# How far apart in radius can I cut off the L = 4 repulsion?

You want one cutoff for your integration grid, valid at every radius. The figure gives you one if you read it in stages. It plots an exact formula, the radial part of the repulsion $1/r_{12}$ between two electrons:

$$k_L(r_1,r_2)=\frac{r_<^L}{r_>^{L+1}},$$

where $r_<$ and $r_>$ are the smaller and larger of the two radii, and $L$ is the multipole order. Radii are in Bohr radii, $a_0$.

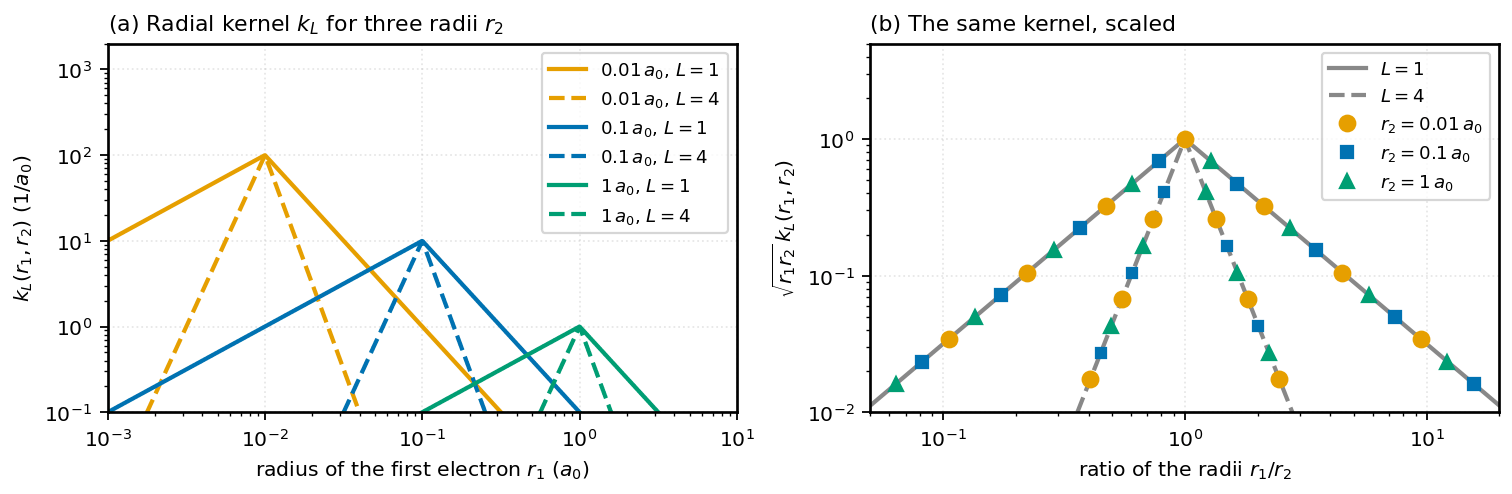

**1. One curve: the slopes.** In panel (a), follow the solid orange line. One decade in $r_1$ lifts it by one decade up to the peak; after the peak, each decade costs two. Those are the powers $L$ and $-(L+1)$ for $L=1$.

**2. Dashed against solid: the reach.** Raising $L$ to 4 leaves the peak where it is but steepens both sides. High multipoles mainly connect charge at similar radii.

**3. A first cutoff.** The dashed blue line peaks at 10 and leaves the panel at 0.1, so both exits mark 1% of the peak. Compare their distances from the peak: the left exit is farther away. A cutoff read here would need a different ratio on each side.

**4. Panel (b): one rule.** Multiplying by $\sqrt{r_1r_2}$ adds ½ to each slope, so $L$ and $-(L+1)$ become $\pm(L+\tfrac12)$. The two sides now match, and the colours fall on the same line for each $L$. Only the ratio of the radii matters.

This factor costs you nothing. With $x=\ln r$, the integration element is $dr_1dr_2=r_1r_2\,dx_1dx_2$. Give one $\sqrt{r_1r_2}$ to the kernel and leave the other with your charge functions.

**5. Get your number.** Choose 1% as the threshold. In panel (b), find where the right-hand dashed leg meets the bottom edge and call that ratio $q$. If your grid has steps of 0.06 in $\ln r$, you need

$$n=\frac{\ln q}{0.06}\approx 17$$

steps on each side, whether you start at $0.01\,a_0$ or at $1\,a_0$.

For $L=1$, the slope is 1.5 instead of 4.5, so the same threshold takes three times as many steps, about 51. That is why the solid lines run out through the sides of panel (b) before they reach the bottom.

**What does 1% buy you?** In $\ln r$ the scaled kernel is a two-sided exponential, so cutting it at 1% of its height also discards 1% of its area. That is a fair estimate of the error in your integral if the charge functions, with their share of $\sqrt{r_1r_2}$, vary little over the kernel's reach. If they grow strongly towards the cutoff, keep more steps.